# Finding a pulse's duration from a momentum map

A strong electric pulse can create electrons and positrons in empty space. Suppose its field is $E_0/\cosh^2(t/\tau)$ at time $t$ from the peak. We know $E_0=10^{18}$ V/m, but not the pulse time $\tau$, which sets the duration. The maps show $N$, the mean number of pairs per momentum state and spin, from an exact solution of the Dirac equation that neglects the pairs' effect on the field. Here $p$ is the electron's final momentum along the field, less half the pulse's total push; $mc$ is electron mass times light speed.

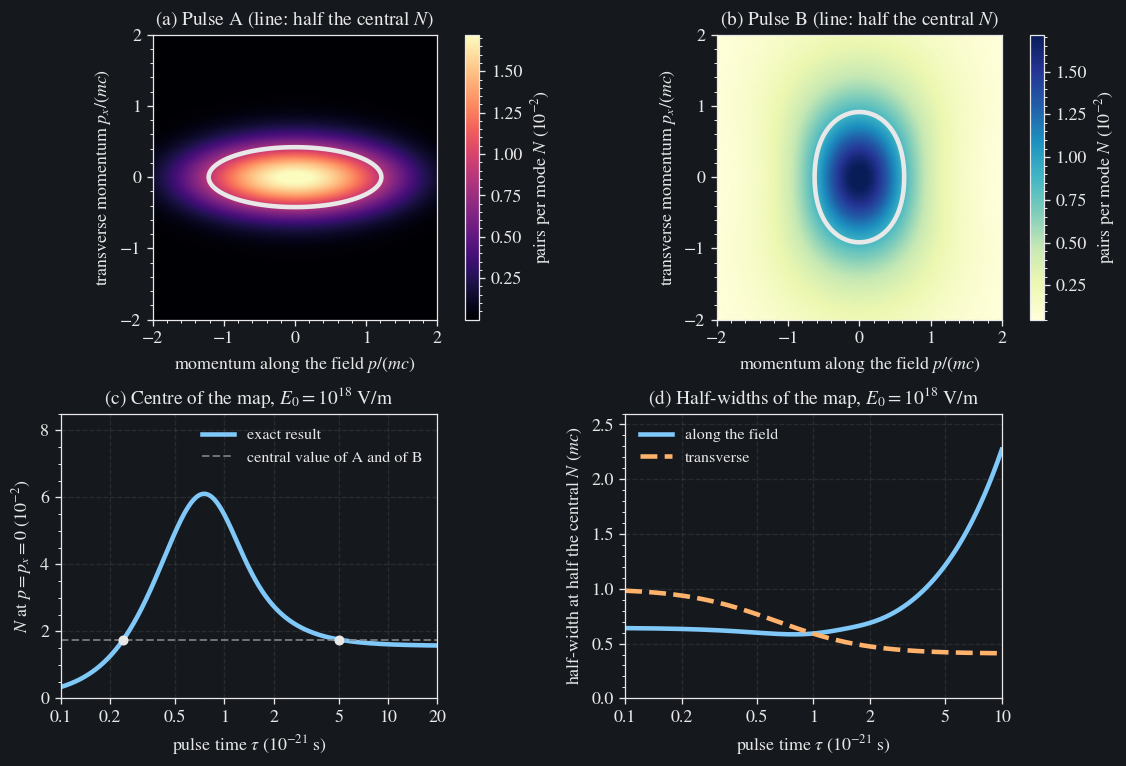

The brightness at the centre of map (a) cannot fix $\tau$: in (c), the dashed line meets the curve twice. The shape of the white outline can.

For pulse A, read where the outline cuts the positive horizontal axis. Find that half-width on the solid curve in (d): it gives $\tau\approx5\times10^{-21}$ s. A long pulse stretches the map this way because pairs can form early or late, and so receive different shares of the push.

For pulse B, the outline is taller than wide. In (d), the dashed curve lies above the solid one only for $\tau$ below about $10^{-21}$ s. So the left-hand point in (c) is the right one: $\tau\approx0.24\times10^{-21}$ s.

Where brightness allows two answers, shape decides.